Dear colleague,

The first extraction below is wrong, and I mark it so from the outset. It takes the coefficient θ fitted to the current of a fin for the mobility attenuation of its channel, without subtracting the part that comes from the series resistance. Its threshold voltage and low-field mobility are right, but its mobility at high gate voltage is too low.

PREMISES AND READINGS

Take an n-channel fin of gate length L, with the source terminal grounded, the gate at Vg and the drain terminal at Vds = 50 mV. Let I be the current into the drain and gm = ∂I/∂Vg the transconductance at fixed terminal voltage Vds. The gate covers the top and both sidewalls. With an assumed fin height H = 40 nm and an assumed thickness t = 8 nm, the effective width is W = 2H + t = 88 nm. I use four premises.

(a) Electrons move by drift and diffusion in a steady state, and no current flows through the gate. If V(x) is their quasi-Fermi potential, measured from the source terminal, both contributions are contained in I = W μ Q dV/dx. Here Q is the magnitude of the electron charge per unit area, and x runs from 0 to L.

(b) The channel is in strong inversion from end to end, with Q = Cox (Vg − Vt − V). The gate capacitance per unit area Cox and the threshold voltage Vt are constants.

(c) The mobility is uniform along the channel and follows the first-order attenuation law

μ = μ₀/(1 + θ₀ Vov),   (1)

where the overdrive Vov is the mean of the values of Q/Cox at the two channel ends. I call μ₀ the low-field mobility and θ₀ the intrinsic attenuation coefficient.

(d) A resistance R/2, independent of bias, lies between each channel end and its terminal, so that R is the total series resistance.

Define the gain factor as

B = μ₀ Cox W/L.   (2)

My readings are generated from this model, so you can compare each extracted value with the one that went in. The assumed parameters are Cox = 0.03 F/m², μ₀ = 200 cm²/(V s), θ₀ = 0.3 V⁻¹, Vt = 0.3 V and R = 2000 Ω, shared by fins of all lengths. Every number below belongs to this model fin. For L = 100 nm the readings are as follows, with Y = I/√gm in the last column.

Vg (V)    I (μA)    gm (μA/V)    Y (√(μA·V))
0.60      5.288     14.006       1.413
0.75      7.118     10.625       2.184
0.90      8.530     8.335        2.954

THE WRONG ATTEMPT

Step 1. Describe the readings by the form

I = B Vds Vov/(1 + θ Vov),   Vov = Vg − Vt − Vds/2,   (3)

with B, Vt and θ as constants to be fitted.

Step 2. Differentiate with respect to Vg. The terms in θ Vov cancel in the numerator, leaving

gm = B Vds/(1 + θ Vov)².   (4)

The denominator of √gm is that of I, so for positive Vov it cancels in the ratio:

Y = I/√gm = √(B Vds) Vov.   (5)

Step 3. By (5), Y against Vg is a straight line of slope S = √(B Vds), which meets the voltage axis at V₀ = Vt + Vds/2. The table gives S = 5.138 √(μA/V) and V₀ = 0.325 V. Hence B = S²/Vds = 528 μA/V² and Vt = V₀ − Vds/2 = 0.300 V, and (2) gives μ₀ = 200 cm²/(V s).

Step 4. Dividing (3) by (4) gives I/gm = Vov (1 + θ Vov), so that

θ = [I/(gm Vov) − 1]/Vov.   (6)

Each of the three rows returns θ = 1.356 V⁻¹.

Step 5 (wrong). The denominator of (3) has the same form as that of the mobility law (1), so set θ₀ = θ. At Vg = 0.9 V, where Vov = 0.575 V, the mobility would then be

μ(wrong) = μ₀/(1 + θ Vov) = 112 cm²/(V s).   (7)

The wrong answer is that the channel has lost 44 percent of its low-field mobility at this gate voltage.

THE SYMPTOM

You will find no warning in this one curve: the three values of Y lie on a line, and (3) with the fitted constants reproduces the currents. The symptom appears when you repeat Steps 1 to 4 on fins that differ in gate length and in nothing else.

L (nm)    B (μA/V²)    Vt (V)    μ₀ (cm²/(V s))    θ (V⁻¹)
100       528          0.300     200               1.356
200       264          0.300     200               0.828
400       132          0.300     200               0.564

The threshold voltage and the low-field mobility come out the same for all three, while the supposedly intrinsic coefficient falls as the gate grows longer. The three fins share one mobility law, so the three values of θ cannot all be θ₀.

The currents show the same contradiction. If θ were a constant of the channel, (2) and (3) would make the resistance Vds/I proportional to L at fixed Vov. Scaling from the shortest fin would then predict 2.13 μA for the longest at Vg = 0.9 V, whereas its reading is 2.87 μA. The resistances of these two fins are 5862 Ω and 17448 Ω, and the straight line through them, drawn against L, reaches 2000 Ω at L = 0. A resistance that remains when the channel length goes to zero lies outside the channel.

THE FAULTY LINE

The fault is the identification θ₀ = θ in Step 5. To see what it presupposes, eliminate 1 + θ Vov from (7) with (3), and B with (2):

μ(wrong) = I L/(W Cox Vov Vds).   (8)

This is the mobility of a channel that carries the current I with the whole terminal voltage Vds across it. By premise (d), the channel receives Vds − IR. The lost voltage IR grows with the current, and therefore with Vg, and Step 5 books that loss as a fall in mobility.

THE MENDED DERIVATION

The source end of the channel lies at V = IR/2 and the drain end at V = Vds − IR/2. The mean of these two potentials is Vds/2, whatever the current. By premises (b) and (c), the overdrive is therefore

Vov = Vg − Vt − Vds/2,

as written in Step 1. The series resistance drops out of Vov because it is divided equally between source and drain.

Now integrate the transport equation of premise (a) along the channel. The current is the same at every x, and Q is linear in V, so the integral of Q over V is its mean end value, Cox Vov, times the potential difference between the ends:

I L = W μ Cox Vov (Vds − IR).   (9)

Insert (1) and (2), and multiply through by the denominator of the mobility:

I (1 + θ₀ Vov) = B Vov (Vds − IR).

Collecting the terms in I gives

I = B Vds Vov/[1 + (θ₀ + BR) Vov].   (10)

This is the formula that generated my readings. It has the form (3), with no expansion in R or Vds, and it identifies the fitted coefficient as

θ = θ₀ + BR.   (11)

Steps 1 to 4 therefore stand. In particular, the line (5) gives B and Vt independently of θ, including its series-resistance part. You can see the reason by writing (10) as a sum of resistances:

Vds/I = 1/(B Vov) + θ₀/B + R.   (12)

First-order attenuation adds the resistance θ₀/B, which, like R, does not depend on the gate voltage. Since 1/Y² = gm/I² = −∂(1/I)/∂Vg, forming Y amounts to differentiating (12), and the derivative removes both constants together.

The same argument shows why premise (c) specifies first order. A further term θ₂ Vov² in the denominator of (1) would add θ₂ Vov/B to (12), and this survives differentiation. For θ₂ Vov² < 1 the result would be Y = √(B Vds) Vov/√(1 − θ₂ Vov²), which is a curve for nonzero θ₂.

Equation (12) also explains why the single curve gave no warning. The current depends on θ₀ and R through the combination θ₀ + BR, so all pairs with the same value of that combination give the same readings. For the shortest fin, a channel with θ₀ = 1.356 V⁻¹ and no series resistance is indistinguishable from one with no attenuation and R = θ/B = 2568 Ω. Separating the two takes a further piece of information, which the length series supplies.

Step 5 (mended). Plot θ against B for fins that share θ₀ and R. By (11), the points lie on a straight line of slope R and intercept θ₀. Both coordinates come from the electrical readings, so this step needs no value of L, W or Cox. With the labels s and l for the shortest and the longest fin,

R = (θs − θl)/(Bs − Bl) = 2000 Ω,

θ₀ = θs − Bs R = 1.356 V⁻¹ − 1.056 V⁻¹ = 0.300 V⁻¹.   (13)

The middle fin lies on the same line, and both results equal the assumed values. The slope also equals the resistance found above by extrapolating to L = 0, as (12) requires, because its first two terms are proportional to L. With this θ₀, the mobility at Vg = 0.9 V is

μ = μ₀/(1 + θ₀ Vov) = 171 cm²/(V s)   (14)

for all three lengths. The channel has lost 15 percent of its low-field mobility, against the 44 percent claimed by the wrong attempt.

The mended mobility (14) is compared below with the wrong mobility (7) of each fin, as a function of Vg at Vds = 50 mV and R = 2000 Ω. With BR subtracted from θ, the three fins share one curve. Without the subtraction each has its own, which lies further below the mended one the shorter the gate and the higher the gate voltage.

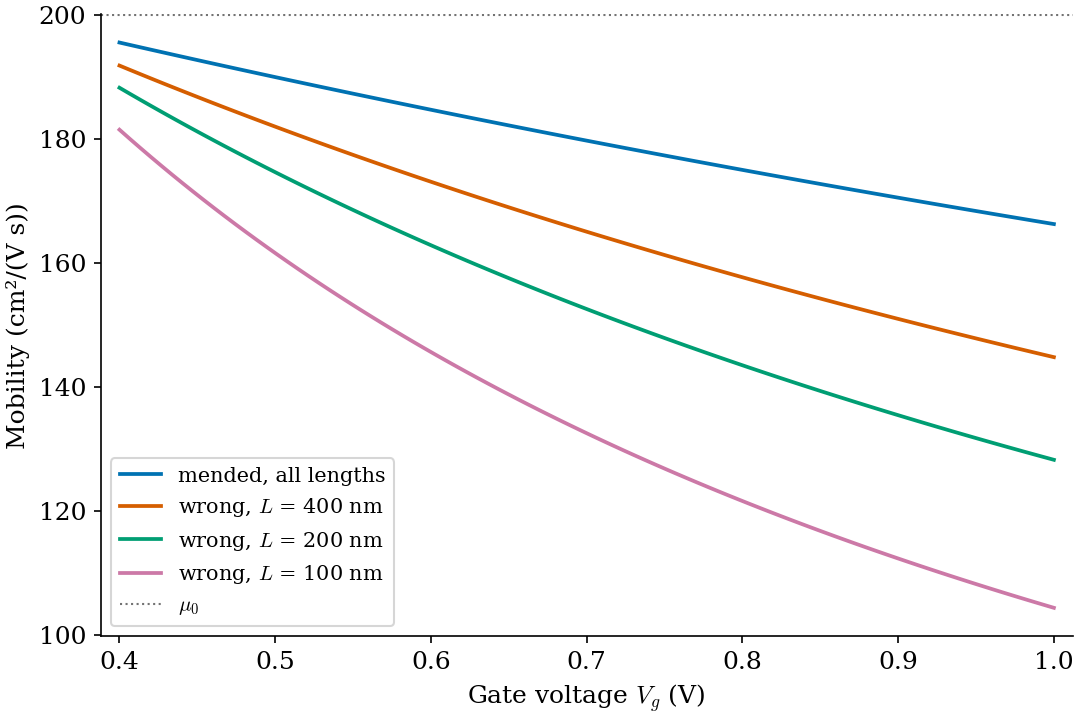

THE SIZE OF THE ERROR

By (2) and (11), the slip overstates the attenuation coefficient by the factor

θ/θ₀ = 1 + BR/θ₀ = 1 + L*/L,   L* = μ₀ Cox W R/θ₀.   (15)

The length L* is that at which the series resistance and the channel contribute equally to θ. In the model it is 352 nm, and keeping the error in θ₀ below 10 percent without the subtraction would take a gate longer than 3.52 μm.

For the mobility, divide (8) by the value of μ that follows from (9), and then use (10):

μ(wrong)/μ = 1 − IR/Vds = (1 + θ₀ Vov)/(1 + θ Vov).   (16)

The fractional shortfall of the mobility thus equals the fraction of the drain bias that falls across the series resistance. At Vg = 0.9 V and Vds = 50 mV the errors are these.

L (nm)    θ/θ₀    IR (mV)    μ(wrong) (cm²/(V s))    shortfall (percent)
100       4.52    17.1       112                     34.1
200       2.76    10.3       135                     20.6
400       1.88    5.7        151                     11.5

Lowering your drain bias will not reduce these errors. At fixed Vov the current is proportional to Vds, so IR/Vds stays the same, and Vds appears neither in (15) nor in the last form of (16).

The slip also carries over into a compact model. If you enter the fitted θ as the channel's coefficient and attach the resistance R at the terminals, (10) gives a total coefficient θ + BR = θ₀ + 2BR, which counts the resistance twice. The simulated current is then multiplied by (1 + θ Vov)/[1 + (θ + BR) Vov], and for the shortest fin at Vg = 0.9 V it falls 25 percent below the reading.

For fins that satisfy premises (a) to (d), then, keep B and Vt as the Y line gives them, and subtract BR from θ before you read it as mobility attenuation. For the 100 nm model fin at 50 mV, omitting the subtraction makes θ₀ too large by a factor of 4.52 and the mobility at Vg = 0.9 V too small by 34 percent.